\section*{Frequency of a clamped circular diaphragm with liquid on one side}

\subsection*{Statement}

A uniform clamped plate of radius \(a\), thickness \(h\) and density \(\rho_p\) closes an opening in a rigid plane baffle. An incompressible liquid of density \(\rho_f\) fills the half-space on one side, and the other side is vacuum. The plate moves with one prescribed shape,
\begin{equation}
w(r,t)=q(t)\,W(s),\qquad s=r/a .
\end{equation}
Let \(f_W\) be the frequency of this motion in vacuum. With the liquid present the frequency is
\begin{equation}
f=\frac{f_W}{\sqrt{1+C\beta}},\qquad \beta=\frac{\rho_f a}{\rho_p h}.
\label{result}
\end{equation}
The number \(C\) depends on the shape. For the deflection under uniform pressure, \(W_s=(1-s^2)^2\), it is
\begin{equation}
C_s=\frac{2^{16}}{3^4\cdot5\cdot7\cdot11\,\pi}=0.6689.
\label{cs}
\end{equation}
For the axisymmetric fundamental mode in vacuum, \(W_v\), it is
\begin{equation}
C_v=0.6538.
\label{cv}
\end{equation}
The rounded coefficient 0.67 therefore belongs to the static shape, and the vacuum mode has the smaller coefficient. Each coefficient is paired with the vacuum frequency of its own shape, \(f_s\) or \(f_v\).

Both immersed frequencies are upper bounds on the lowest frequency of the coupled plate and liquid. The elastic energy is a positive quadratic form in the displacement, and the total kinetic energy is a positive quadratic form in the velocity. Rayleigh's principle then makes the lowest squared frequency the minimum of their quotient over all clamped shapes, and \(W_s\) and \(W_v\) are two such shapes.

\subsection*{A model sensor diaphragm}

Consider a model oxide diaphragm on a pressure-sensor chip, with a model liquid metal on one face. The assumed parameters are \(a=\) 200 \(\mu\mathrm{m}\), \(h=\) 10 \(\mu\mathrm{m}\), \(\rho_p=\) 2000 \(\mathrm{kg/m^3}\), \(\rho_f=\) 10000 \(\mathrm{kg/m^3}\) and \(f_v=\) 700 kHz. They give \(\beta=\) 100 and the following frequencies.

\begin{center}
\begin{tabular}{lccc}
Shape & \(C\) & in vacuum (kHz) & immersed (kHz)\\
\hline
static, \(W_s\) & 0.6689 & 707.7 & 85.89\\
vacuum mode, \(W_v\) & 0.6538 & 700.0 & 85.92
\end{tabular}
\end{center}

The lower immersed value, 85.89 kHz, is the tighter upper bound for this model. Combining \(C_s\) with \(f_v\) instead of \(f_s\) multiplies the static-shape result by \(f_v/f_s=\) 0.9891. The bound argument does not cover that mixed expression, because its elastic and kinetic energies belong to different shapes.

The plot below shows the immersed frequency for \(W_s\) relative to that for \(W_v\), each computed with its own vacuum frequency, as a percentage difference that depends on \(\beta\) alone. The curve crosses zero near \(\beta=\) 32: at lighter loading the vacuum mode gives the tighter bound, and at heavier loading, including the model's \(\beta=\) 100, the static shape does.

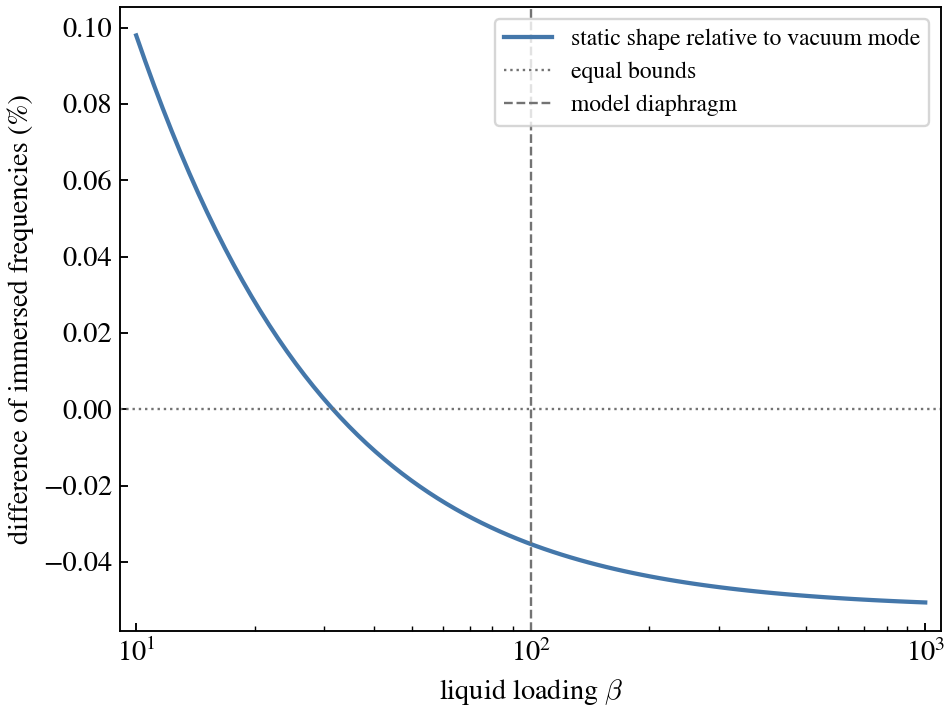

Differentiating (\ref{result}) at fixed plate properties gives the response to liquid density,
\begin{equation}
\frac{d\ln f}{d\ln\rho_f}=-\frac{C\beta}{2(1+C\beta)} .
\end{equation}
For the vacuum mode of the model this slope is −0.492.

\subsection*{Shapes, plate mass and vacuum frequency}

Let \(D\) be the bending stiffness of the plate, and let
\begin{equation}
\Delta=\frac1s\frac{d}{ds}\,s\frac{d}{ds}
\end{equation}
be the axisymmetric Laplacian in the scaled radius. The modal mass and stiffness of the plate are
\begin{equation}
M_p=2\pi\rho_p h a^2N,\qquad N=\int_0^1W^2s\,ds,
\end{equation}
\begin{equation}
K=\frac{2\pi D}{a^2}\int_0^1(\Delta W)^2s\,ds
 =\frac{2\pi D}{a^2}\int_0^1W\,\Delta^2W\,s\,ds .
\label{stiffness}
\end{equation}
The two forms of \(K\) agree after two integrations by parts, because \(W(1)=W'(1)=0\). In vacuum \((2\pi f_W)^2=K/M_p\).

\paragraph{Static shape.} For \(W_s\) one finds \(\Delta W_s=16s^2-8\) and \(\Delta^2W_s=2^6\). The constant value of \(\Delta^2W_s\) and the clamped edge identify \(W_s\) as the deflection under uniform pressure. The integrals are
\begin{equation}
N_s=\int_0^1(1-s^2)^4s\,ds=\frac1{10},\qquad
\int_0^1(\Delta W_s)^2s\,ds=\frac{32}{3}.
\end{equation}

\paragraph{Vacuum mode.} The mode obeys \(\Delta^2W_v=\lambda^4W_v\). The solution that is regular at the centre and vanishes at the edge is
\begin{equation}
W_v=J_0(\lambda s)-c\,I_0(\lambda s),\qquad c=\frac{J_0(\lambda)}{I_0(\lambda)} .
\end{equation}
Zero slope at the edge requires
\begin{equation}
J_1(\lambda)I_0(\lambda)+J_0(\lambda)I_1(\lambda)=0,
\qquad\lambda=3.1962,
\label{root}
\end{equation}
which is equivalent to \(cI_1(\lambda)=-J_1(\lambda)\). To find \(N_v\), use
\begin{equation}
\int_0^1J_0^2(\lambda s)s\,ds=\frac{J_0^2+J_1^2}{2},\qquad
\int_0^1I_0^2(\lambda s)s\,ds=\frac{I_0^2-I_1^2}{2},
\end{equation}
\begin{equation}
\int_0^1J_0(\lambda s)I_0(\lambda s)s\,ds=\frac{J_0I_1+J_1I_0}{2\lambda}=0,
\end{equation}
where functions without an argument are taken at \(\lambda\). Multiplied by \(c^2\), the second integral becomes \((J_0^2-J_1^2)/2\). Hence
\begin{equation}
N_v=J_0^2(\lambda).
\end{equation}
The vacuum frequencies of the two shapes are related by
\begin{equation}
\frac{f_s}{f_v}=\frac{1}{\lambda^2}\sqrt{\frac{2^6\cdot5}{3}} .
\end{equation}

\subsection*{First derivation: energy of the flow in wavenumber space}

\paragraph{Flow.} Let \(z\) point from the plate into the liquid, let the velocity be \(\nabla\phi\), and count \(w\) positive along \(z\). The potential satisfies Laplace's equation, with normal velocity \(\dot qW\) on the plate and zero on the baffle. Define the Hankel transform
\begin{equation}
\widehat W(x)=\int_0^1W(s)J_0(xs)s\,ds .
\end{equation}
Its inversion, with \(W=0\) for \(s>1\), is
\begin{equation}
W(s)=\int_0^\infty\widehat W(x)J_0(xs)x\,dx .
\end{equation}
The decaying potential is therefore
\begin{equation}
\phi=-\dot q\,a\int_0^\infty\widehat W(x)J_0(xs)e^{-xz/a}\,dx .
\end{equation}
Each component is harmonic, and differentiation with respect to \(z\) at \(z=0\) reproduces \(\dot qW\) on the whole plane.

\paragraph{Kinetic energy.} At a large distance \(d\) the potential falls as \(1/d\) and the velocity as \(1/d^2\). The surface term on a distant hemisphere thus vanishes in Green's identity. The outward normal of the liquid at the plate is \(-z\), so
\begin{equation}
T_f=\frac{\rho_f}{2}\int|\nabla\phi|^2dV
=-\frac{\rho_f}{2}\int_{z=0}\phi\,\frac{\partial\phi}{\partial z}\,dS .
\end{equation}
Inserting \(\phi\) and carrying out the radial integral first gives
\begin{equation}
T_f=\frac12M_f\dot q^2,\qquad
M_f=2\pi\rho_fa^3\int_0^\infty\widehat W^2(x)\,dx .
\label{mass1}
\end{equation}

\paragraph{Frequency.} The conserved energy is \(\frac12(M_p+M_f)\dot q^2+\frac12Kq^2\). Its time derivative vanishes, which gives
\begin{equation}
(M_p+M_f)\ddot q+Kq=0 .
\end{equation}
Division of the squared frequency by its vacuum value yields \(f^2/f_W^2=M_p/(M_p+M_f)\). This is (\ref{result}) with
\begin{equation}
C=\frac1N\int_0^\infty\widehat W^2(x)\,dx .
\label{c1}
\end{equation}

\paragraph{Static shape.} Expand \(J_0(xs)\) in powers of \(s\) and use
\begin{equation}
\int_0^1(1-s^2)^2s^{2m+1}ds=\frac{m!}{(m+3)!} .
\end{equation}
The transform becomes
\begin{equation}
\widehat W_s(x)=\sum_{m=0}^{\infty}\frac{(-1)^m(x/2)^{2m}}{m!\,(m+3)!}
=\frac{8J_3(x)}{x^3} .
\end{equation}
For \(0<p<2\nu+1\) the Weber--Schafheitlin integral reads
\begin{equation}
\int_0^\infty\frac{J_\nu^2(x)}{x^p}dx=
\frac{\Gamma(p)\,\Gamma\!\left(\nu+\frac{1-p}{2}\right)}
{2^p\,\Gamma^2\!\left(\frac{1+p}{2}\right)\Gamma\!\left(\nu+\frac{1+p}{2}\right)} .
\end{equation}
Here \(\nu=3\) and \(p=6\). The gamma functions are \(\Gamma(6)=5!\), \(\Gamma(\frac12)=\sqrt\pi\), \(\Gamma(\frac72)=\frac{15}{8}\sqrt\pi\) and \(\Gamma(\frac{13}{2})=3^3\cdot5\cdot7\cdot11\sqrt\pi/2^6\). Therefore
\begin{equation}
\int_0^\infty\frac{J_3^2(x)}{x^6}dx=
\frac{2^9}{3^4\cdot5^2\cdot7\cdot11\,\pi} .
\end{equation}
Multiplication by \(8^2/N_s=2^7\cdot5\) gives (\ref{cs}).

\paragraph{Vacuum mode.} Multiply \(\Delta^2W_v=\lambda^4W_v\) by \(J_0(xs)s\) and integrate by parts over the plate. Since \(\Delta J_0(xs)=-x^2J_0(xs)\), and \(W_v\) and its slope vanish at the edge,
\begin{equation}
(\lambda^4-x^4)\widehat W_v=
(\Delta W_v)'(1)J_0(x)+\Delta W_v(1)\,xJ_1(x) .
\end{equation}
Condition (\ref{root}) gives \((\Delta W_v)'(1)=2\lambda^3J_1(\lambda)\), and the form of \(W_v\) gives \(\Delta W_v(1)=-2\lambda^2J_0(\lambda)\). Thus
\begin{equation}
\widehat W_v(x)=2\lambda^2\,
\frac{\lambda J_1(\lambda)J_0(x)-xJ_0(\lambda)J_1(x)}{\lambda^4-x^4} .
\end{equation}
The numerator vanishes at \(x=\lambda\), so the quotient has a finite limit there. Numerical integration of \(\widehat W_v^2\) and division by \(N_v\) give (\ref{cv}).

\subsection*{Second derivation: pressure on the plate in real space}

\paragraph{Equation of motion.} The liquid pressure \(p\) acts against positive \(w\). Under the prescribed shape, the virtual displacement is \(W\,\delta q\), and the forces that maintain the shape do no virtual work. Projection of the plate's force balance on \(W\) gives
\begin{equation}
M_p\ddot q+Kq=-\int pW\,dS .
\label{projection}
\end{equation}

\paragraph{Pressure.} For a half-space with prescribed normal velocity, the potential on the plane is the surface-source integral
\begin{equation}
\phi(\mathbf r)=-\frac{\dot q}{2\pi}\int
\frac{W(r'/a)}{|\mathbf r-\mathbf r'|}\,dS' .
\end{equation}
The linearised Bernoulli equation for the dynamic pressure is \(p=-\rho_f\,\partial\phi/\partial t\). Hence
\begin{equation}
p(\mathbf r)=\frac{\rho_f\ddot q}{2\pi}\int
\frac{W(r'/a)}{|\mathbf r-\mathbf r'|}\,dS' .
\end{equation}
The right side of (\ref{projection}) is \(-M_f\ddot q\), with
\begin{equation}
M_f=\frac{\rho_f}{2\pi}\int\!\!\int
\frac{W(r/a)W(r'/a)}{|\mathbf r-\mathbf r'|}\,dS\,dS' .
\label{mass2}
\end{equation}
The force balance is now \((M_p+M_f)\ddot q+Kq=0\), and its frequency has the form (\ref{result}) with \(C\beta=M_f/M_p\).

\paragraph{Angular integral.} Let \(r_<\) and \(r_>\) be the smaller and larger of \(r,r'\), and let \(\mathcal K(k)\) be the complete elliptic integral of the first kind with modulus \(k\). The substitution \(\theta=\pi-2\alpha\) gives
\begin{equation}
\int_0^{2\pi}\frac{d\theta}{\sqrt{r^2+r'^2-2rr'\cos\theta}}
=\frac{4}{r+r'}\,\mathcal K\!\left(\frac{2\sqrt{rr'}}{r+r'}\right)
=\frac{4}{r_>}\,\mathcal K\!\left(\frac{r_<}{r_>}\right),
\end{equation}
where the last step is Landen's transformation. In the integral for \(\mathcal K(r_</r_>)\), set \(t=r_<\sin\alpha\). The result is
\begin{equation}
\frac{4}{r_>}\,\mathcal K\!\left(\frac{r_<}{r_>}\right)
=4\int_0^{r_<}\frac{dt}{\sqrt{(r^2-t^2)(r'^2-t^2)}} .
\end{equation}

\paragraph{Added mass.} Insert this into (\ref{mass2}) and integrate over \(t\) last. The condition \(t<r_<\) means that both radii exceed \(t\), so the two radial integrals separate into equal factors. With \(\tau=t/a\),
\begin{equation}
M_f=4\rho_fa^3\int_0^1\sigma^2(\tau)\,d\tau,\qquad
\sigma(\tau)=\int_\tau^1\frac{W(s)s\,ds}{\sqrt{s^2-\tau^2}} .
\end{equation}
Division by \(M_p\) yields
\begin{equation}
C=\frac{2}{\pi N}\int_0^1\sigma^2(\tau)\,d\tau .
\label{c2}
\end{equation}

\paragraph{Static shape.} With \(u^2=s^2-\tau^2\),
\begin{equation}
\sigma_s(\tau)=\int_0^{\sqrt{1-\tau^2}}(1-\tau^2-u^2)^2du
=\frac{8}{15}(1-\tau^2)^{5/2} .
\end{equation}
The remaining integral is a polynomial integral,
\begin{equation}
\int_0^1(1-\tau^2)^5d\tau=\frac{2^8}{3^2\cdot7\cdot11} .
\end{equation}
Using \(N_s=1/10\) in (\ref{c2}),
\begin{equation}
C_s=\frac{20}{\pi}\left(\frac{8}{15}\right)^2
\frac{2^8}{3^2\cdot7\cdot11}
=\frac{2^{16}}{3^4\cdot5\cdot7\cdot11\,\pi},
\end{equation}
which proves (\ref{cs}) without a wavenumber integral.

\paragraph{Vacuum mode.} The same substitution gives
\begin{equation}
\sigma_v(\tau)=\int_0^{\sqrt{1-\tau^2}}
W_v\!\left(\sqrt{\tau^2+u^2}\right)du .
\end{equation}
Numerical integration in (\ref{c2}) with \(N_v=J_0^2(\lambda)\) gives \(C_v=\) 0.6538, in agreement with (\ref{cv}).

\subsection*{What each route assumes}

\paragraph{Common premises.} The plate is thin, isotropic, uniform and free of in-plane tension, and it bends with small amplitude. Its edge is clamped in a rigid coplanar baffle. The liquid is inviscid, incompressible and irrotational, fills a half-space and is at rest at infinity. One prescribed shape describes the motion. For \(W_v\), this means that the liquid changes the frequency while the shape is held at its vacuum form.

\paragraph{Energy route.} This route assumes that the total mechanical energy is conserved and that the flow has finite kinetic energy. It uses the decay of the potential to discard the distant surface term, and Hankel inversion to satisfy the velocity condition on plate and baffle together. It does not require the pressure.

\paragraph{Pressure route.} This route assumes the linearised Bernoulli equation and the principle of virtual work. It uses the surface-source solution for a plane boundary and Landen's transformation for its angular integral. It does not require the kinetic energy of the liquid or a Hankel transform.